\section{Tilt of a semipolar nitride layer by basal slip}

An AlGaN layer on $(10\bar{1}1)$ GaN can relieve its misfit by slip on the basal plane, which is inclined to the interface. Let $\theta$ be the angle between the film normal and the $c$-axis, and let $p$ be the plastic strain along the projection of the $c$-axis on the interface. To first order in $p$, the lattice planes of the film that were parallel to the interface then tilt against those of the substrate by
\begin{equation}
\tau = p\tan\theta .
\label{eq:result}
\end{equation}
At given $p$ neither the spacing of the misfit dislocations nor the length of their Burgers vector enters. For a given Burgers vector the spacing does set $p$, and through $p$ it sets $\tau$. Two derivations follow. The first treats slip as a uniform shear of the film. The second adds up the elastic fields of separate dislocations.

\subsection{Geometry and sign conventions}

The unit vector $\hat z$ is the film normal, pointing from substrate to surface. The unit vector $\hat x$ lies in the interface along the projection of the $c$-axis, and $\hat y$ lies in the interface perpendicular to $\hat x$. The unit vector $\hat c$ is the normal of the basal planes, and $\hat m$ lies in the basal plane perpendicular to $\hat y$:
\begin{equation}
\hat c = \sin\theta\,\hat x+\cos\theta\,\hat z,\qquad
\hat m = \cos\theta\,\hat x-\sin\theta\,\hat z .
\label{eq:axes}
\end{equation}
The basal plane cuts the interface along $\hat y$, so misfit dislocations produced by basal slip have $\hat y$ as their line direction.

For the $(10\bar{1}1)$ plane this line is an $a$-type row of the crystal. Let $a$ and $c$ be the lattice parameters. The plane meets the basal plane through the origin at a distance $\sqrt3a/2$ from the origin, and over that distance it rises by $c$. Hence
\begin{equation}
\tan\theta=\frac{2c}{\sqrt3\,a}.
\label{eq:theta}
\end{equation}
One of the three $a$-type Burgers directions is parallel to the line. It is a pure screw and relieves no strain along $\hat x$. The other two make an angle of $30^\circ$ with $\pm\hat m$. With the sign chosen so that the component along $\hat m$ is positive, they are
\begin{equation}
\mathbf b=\frac{\sqrt3}{2}a\,\hat m\pm\frac a2\,\hat y .
\label{eq:burgers}
\end{equation}

Before slip the film is coherent: it shares the lattice rows in the interface with the substrate. Its interface-parallel planes are therefore parallel to those of the substrate, and $\tau=0$. The tilt $\tau$ is counted positive when a lattice row of the film along $+\hat x$ turns towards $+\hat z$. The plastic strain $p$ is counted positive when slip extends the film material along $\hat x$. Because the film stays bonded to the substrate, this extension is compensated by a shortening of the film lattice, which relieves a film under tension.

\subsection{First derivation: shear of a bonded film}

Take the coherent film as the reference state. Basal slip of amount $\gamma$, averaged over many slip planes, shears the material by
\begin{equation}
F_p = 1+\gamma\,\hat s\,\hat c^{\,T},\qquad \hat s\to\mathbf s=\hat m+\eta\,\hat y .
\label{eq:fp}
\end{equation}
Here $\mathbf s$ is the mean slip vector per unit of slip along $\hat m$, and it replaces $\hat s$ in the shear. The number $\eta$ is the net screw part, which vanishes when the two Burgers vectors in \eqref{eq:burgers} occur equally often. Slip carries material along the basal plane but leaves the lattice itself unchanged. The plastic strain along $\hat x$ is
\begin{equation}
p=\hat x^{T}F_p\,\hat x-1=\gamma\,(\hat x\cdot\mathbf s)(\hat c\cdot\hat x)=\gamma\sin\theta\cos\theta .
\label{eq:p}
\end{equation}

The total deformation $F$ of the film is the product $F=F_eF_p$, where $F_e$ is the distortion of the lattice. Two facts fix what is needed of $F$. First, the film stays bonded to an undeformed substrate, so
\begin{equation}
F\hat x=\hat x,\qquad F\hat y=\hat y .
\label{eq:bond}
\end{equation}
Second, the image of the normal is $F\hat z=\hat z+\mathbf f$. The vector $\mathbf f$ follows from the condition of a traction-free surface. It vanishes without slip, and in linear elasticity it is of first order in $\gamma$.

Since $\mathbf s\cdot\hat c=0$, the inverse of the shear is $F_p^{-1}=1-\gamma\,\mathbf s\,\hat c^{\,T}$. A lattice row along $\hat x$ is carried to
\begin{equation}
F_e\hat x=F F_p^{-1}\hat x=\hat x-\gamma\sin\theta\,F\mathbf s .
\end{equation}
Inserting $\mathbf s$ and \eqref{eq:bond} gives
\begin{equation}
F_e\hat x=(1-\gamma\sin\theta\cos\theta)\,\hat x-\gamma\eta\sin\theta\,\hat y+\gamma\sin^2\theta\,(\hat z+\mathbf f).
\label{eq:row}
\end{equation}
A row along $\hat y$ is unchanged, because $\hat c\cdot\hat y=0$ gives $F_p^{-1}\hat y=\hat y$ and so $F_e\hat y=\hat y$.

The lattice plane that was parallel to the interface is now spanned by $F_e\hat x$ and $\hat y$. It contains $\hat y$, so it has turned about $\hat y$, and the component of $F_e\hat x$ along $\hat y$ has no influence on its inclination. The inclination is given by the other two components:
\begin{equation}
\tan\tau=\frac{\gamma\sin^2\theta\,(1+f_z)}{1-\gamma\sin\theta\cos\theta+\gamma\sin^2\theta\,f_x}.
\label{eq:finite}
\end{equation}
The components of $\mathbf f$ occur in products with $\gamma$ and are therefore of second order. What remains to first order is $\tau=\gamma\sin^2\theta$. Division by \eqref{eq:p} gives
\begin{equation}
\frac{\tau}{p}=\frac{\gamma\sin^2\theta}{\gamma\sin\theta\cos\theta}=\tan\theta ,
\end{equation}
which is \eqref{eq:result}. The elastic constants would be needed to find $\mathbf f$, and $\mathbf f$ has dropped out.

\subsection{Second derivation: elastic field of a dislocation array}

Now let the dislocations be separate straight lines along $\hat y$, at $z=0$ and $x=nd$ for all integers $n$. Let film and substrate be isotropic with the same shear modulus $\mu$ and Poisson ratio $\nu$. The surface lies at a height $h$ that is large compared with $d$, and the substrate is a half-space.

The displacement of one dislocation at the origin is written with $r^2=x^2+z^2$, with the polar angle $\varphi$ counted from $+\hat x$ towards $+\hat z$, and with $\kappa=1/[2(1-\nu)]$. The sign convention is that one turn in the sense of increasing $\varphi$ raises the displacement by $\mathbf b$. In an infinite isotropic body,
\begin{align}
u_x&=\frac{b_x}{2\pi}\Big[\varphi+\kappa\frac{xz}{r^2}\Big]+\frac{b_z\kappa}{2\pi}\Big[(1-2\nu)\ln r+\frac{z^2-x^2}{2r^2}\Big],\\
u_z&=\frac{b_z}{2\pi}\Big[\varphi-\kappa\frac{xz}{r^2}\Big]-\frac{b_x\kappa}{2\pi}\Big[(1-2\nu)\ln r+\frac{x^2-z^2}{2r^2}\Big].
\end{align}
The screw component $b_y$ gives a displacement along $\hat y$ alone and does not incline the planes about $\hat y$.

The change of a lattice row along $\hat x$ is described by the derivatives of the displacement with respect to $x$, taken away from the slip cut. With
\begin{equation}
P=\frac{x}{r^2},\qquad Q=\frac{z}{r^2},
\end{equation}
they are
\begin{align}
\partial_xu_x&=-\frac{b_x}{2\pi}\big[Q+\kappa z\,\partial_zQ\big]+\frac{b_z\kappa}{2\pi}\big[(1-2\nu)P+z\,\partial_zP\big],
\label{eq:dux}\\
\partial_xu_z&=-\frac{b_z}{2\pi}\big[Q-\kappa z\,\partial_zQ\big]-\frac{b_x\kappa}{2\pi}\big[(1-2\nu)P-z\,\partial_zP\big].
\label{eq:duz}
\end{align}

The array is obtained by replacing $x$ with $x-nd$ and summing over $n$. Since $P-iQ=1/(x+iz)$, the expansion of the cotangent in partial fractions, summed symmetrically in $n$, gives both sums at once:
\begin{equation}
\sum_n(P_n-iQ_n)=\frac{\pi}{d}\cot\frac{\pi(x+iz)}{d}.
\label{eq:cot}
\end{equation}
Far above the array the cotangent tends to $-i$, and far below it tends to $+i$. The deviation falls as $e^{-2\pi|z|/d}$. Therefore
\begin{equation}
\sum_nP_n\to0,\qquad \sum_nQ_n\to\pm\frac{\pi}{d},\qquad z\,\partial_z\sum_nP_n\to0,\qquad z\,\partial_z\sum_nQ_n\to0,
\label{eq:limits}
\end{equation}
with the upper sign in the film. Inserted in \eqref{eq:dux} and \eqref{eq:duz}, these limits leave
\begin{equation}
\partial_xu_x\to\mp\frac{b_x}{2d},\qquad \partial_xu_z\to\mp\frac{b_z}{2d}.
\label{eq:far}
\end{equation}
The Poisson ratio has disappeared.

The surface must be free of traction. For one dislocation, Hooke's law gives the stresses on planes of constant $z$ as
\begin{align}
\sigma_{zz}&=\frac{\mu\kappa}{\pi}\big[b_x\,z\,\partial_zQ+b_z(P-z\,\partial_zP)\big],\\
\sigma_{xz}&=\frac{\mu\kappa}{\pi}\big[b_x(P+z\,\partial_zP)+b_z\,z\,\partial_zQ\big].
\end{align}
By \eqref{eq:limits} the sums of both vanish far from the array. For $h\gg d$ the array thus meets the condition at the surface up to terms of order $(2\pi h/d)\,e^{-2\pi h/d}$, which are dropped.

The field \eqref{eq:far} divides the distortion equally between film and substrate. A uniform field is now added, the same on both sides, with
\begin{equation}
\partial_xu_x=-\frac{b_x}{2d},\qquad \partial_xu_z=-\frac{b_z}{2d},
\end{equation}
and with derivatives along $z$ chosen so that $\sigma_{zz}=\sigma_{xz}=0$. This restores the distant substrate to its undistorted state. The film then carries the whole difference:
\begin{equation}
\partial_xu_x=-\frac{b_x}{d},\qquad \partial_xu_z=-\frac{b_z}{d}.
\label{eq:film}
\end{equation}
The coherency strain that was present before slip adds linearly and does not incline the interface-parallel planes.

The first part of \eqref{eq:film} is the shortening of the film lattice along $\hat x$, so $p=b_x/d$. The second part is the tilt, $\tau=-b_z/d$. Every Burgers vector in the basal plane obeys
\begin{equation}
\mathbf b\cdot\hat c=b_x\sin\theta+b_z\cos\theta=0,\qquad\text{so}\qquad b_z=-b_x\tan\theta .
\label{eq:basal}
\end{equation}
Hence
\begin{equation}
\tau=-\frac{b_z}{d}=\frac{b_x}{d}\tan\theta=p\tan\theta .
\end{equation}
Equation \eqref{eq:basal} also shows that the tilts of dislocations which relieve strain of the same sign add up. Two such dislocations cannot have normal components $b_z$ of opposite sign.

The plot below shows the local tilt $\partial_xu_z$, with the uniform field included and divided by $p=b_x/d$, along three vertical lines between neighbouring dislocations, for $\theta=$ 62.1$^\circ$, $\nu=1/4$ and a distant surface. Near the array the tilt depends on $x$. Within about one spacing the curves come together, at $\tan\theta$ in the film and at zero in the substrate.

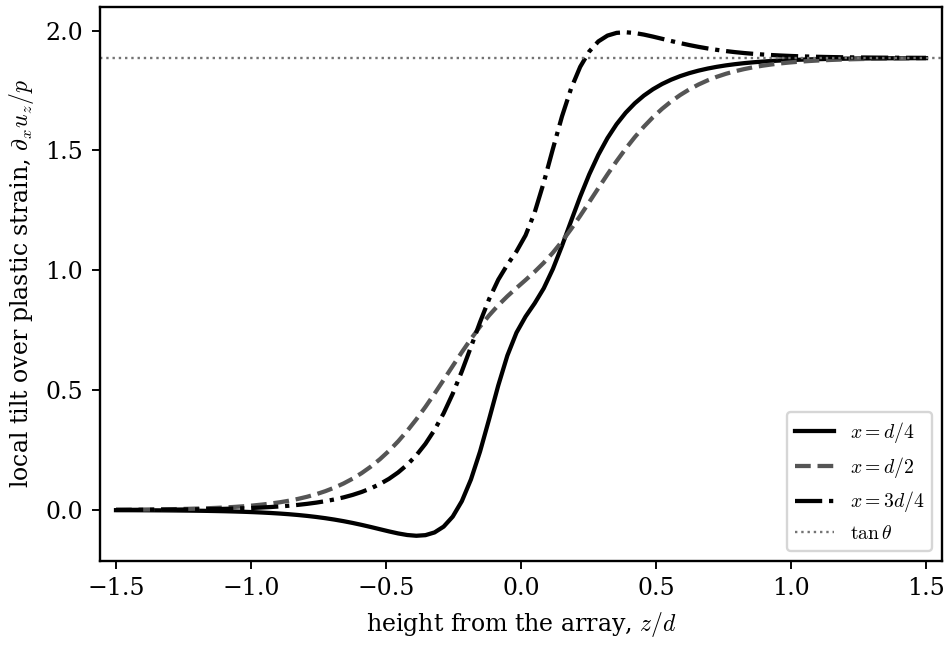

\subsection{What each route assumes}

Both routes take $p$ to be small, keep terms of first order, and assume that basal slip alone changes the lattice row along $\hat x$. Both refer to the lattice planes that are parallel to the interface in the coherent state. Beyond that they differ.

\begin{itemize}
\item \textbf{Shear of a bonded film.} The slip is averaged to a uniform shear throughout the film. The film remains bonded to an undeformed substrate. The response $\mathbf f$ of the normal direction is of first order in the slip. The route needs no isotropy, no equality of elastic constants and no regular spacing. It gives the mean tilt.
\item \textbf{Elastic field of an array.} The dislocations are straight, parallel and equally spaced. Film and substrate are linear, isotropic and elastically equal, and $h\gg d$. In return the route gives the local field, and shows that it approaches the uniform tilt exponentially with height, on the length $d/2\pi$.
\end{itemize}

The relation between $p$ and $\tau$ has the same origin in both: the slip vector lies in the basal plane, which fixes the ratio of its components along $\hat z$ and $\hat x$ at $-\tan\theta$.

\subsection{Worked example}

Consider a model of an AlGaN film on $(10\bar{1}1)$ GaN. The substrate has an assumed lattice parameter $a=$ 0.32 nm and the assumed ideal axial ratio $c/a=\sqrt{8/3}$. The free film has lattice parameters smaller than those of the substrate by an assumed $\delta_a=$ 0.5\% in $a$ and an assumed $\delta_c=$ 0.8\% in $c$. The assumed film thickness is 200 nm. All results below belong to this model.

\textbf{Angle.} Equation \eqref{eq:theta} gives $\tan\theta=4\sqrt2/3=$ 1.89, so $\theta=$ 62.1$^\circ$.

\textbf{Misfit along $\hat x$.} One lattice step in the interface has a projection on the $xz$-plane of length
\begin{equation}
L=\sqrt{\tfrac34a^2+c^2},
\end{equation}
with the parts $\sqrt3a/2=L\cos\theta$ along $\hat m$ and $c=L\sin\theta$ along $\hat c$. To first order, the free film is shorter than the substrate along $\hat x$ by the fraction
\begin{equation}
\varepsilon=\cos^2\theta\,\delta_a+\sin^2\theta\,\delta_c .
\end{equation}
This equals 0.734\%. Full relief along $\hat x$ means $p=\varepsilon$.

\textbf{Tilt and spacing.} For a relieved fraction $\rho$ the plastic strain is $p=\rho\varepsilon$. The tilt follows from \eqref{eq:result}, and the spacing from $p=b_x/d$ with \eqref{eq:burgers}:
\begin{equation}
d=\frac{\sqrt3\,a\cos\theta}{2p}.
\label{eq:spacing}
\end{equation}

\begin{center}
\begin{tabular}{cccc}
$\rho$ & $p$ (\%) & $\tau$ (degrees) & $d$ (nm)\\
\hline
0.25 & 0.184 & 0.198 & 70.7\\
0.5 & 0.367 & 0.397 & 35.4\\
1 & 0.734 & 0.793 & 17.7
\end{tabular}
\end{center}

Down the table $d$ falls as $\tau$ rises, while $\tau/p$ stays at $\tan\theta$. For the widest spacing in the table, the factor $(2\pi h/d)\,e^{-2\pi h/d}$ that measures the dropped surface terms is 3.4 × 10⁻⁷. The condition $h\gg d$ of the second route is thus met in all three rows.

\textbf{Direction.} The film is under tension, so $p>0$ and $\tau>0$. Film rows along the projected $c$-axis rise towards the surface, and the normal of the film's $(10\bar{1}1)$ planes leans away from the projected $c$-axis.

\subsection{Problems with solutions}

\textbf{1.} In the model above, a tilt of 0.3$^\circ$ is read between the $(10\bar{1}1)$ planes of film and substrate. Find the plastic strain, the relieved fraction and the dislocation spacing, if all tilt comes from basal slip.

\emph{Solution.} With $\tau$ in radians, $p=\tau/\tan\theta=$ 0.278\%. The relieved fraction is $p/\varepsilon=$ 0.378. Equation \eqref{eq:spacing} gives $d=$ 46.8 nm.

\textbf{2.} Find $\tau/p$ for a film on the $(11\bar{2}2)$ plane of a crystal with the same axial ratio, where Burgers vectors with different edge components take part.

\emph{Solution.} The plane meets the basal plane at a distance $a/2$ from the origin and rises by $c/2$ over that distance, so $\tan\theta=c/a$. The dislocation lines now run perpendicular to an $a$-type row, and the edge components of the three Burgers directions have lengths $a$, $a/2$ and $a/2$. Each obeys \eqref{eq:basal}, so the mixture does not matter, and $\tau/p=c/a=$ 1.63. At equal plastic strain the $(10\bar{1}1)$ film tilts more, by the factor $2/\sqrt3$.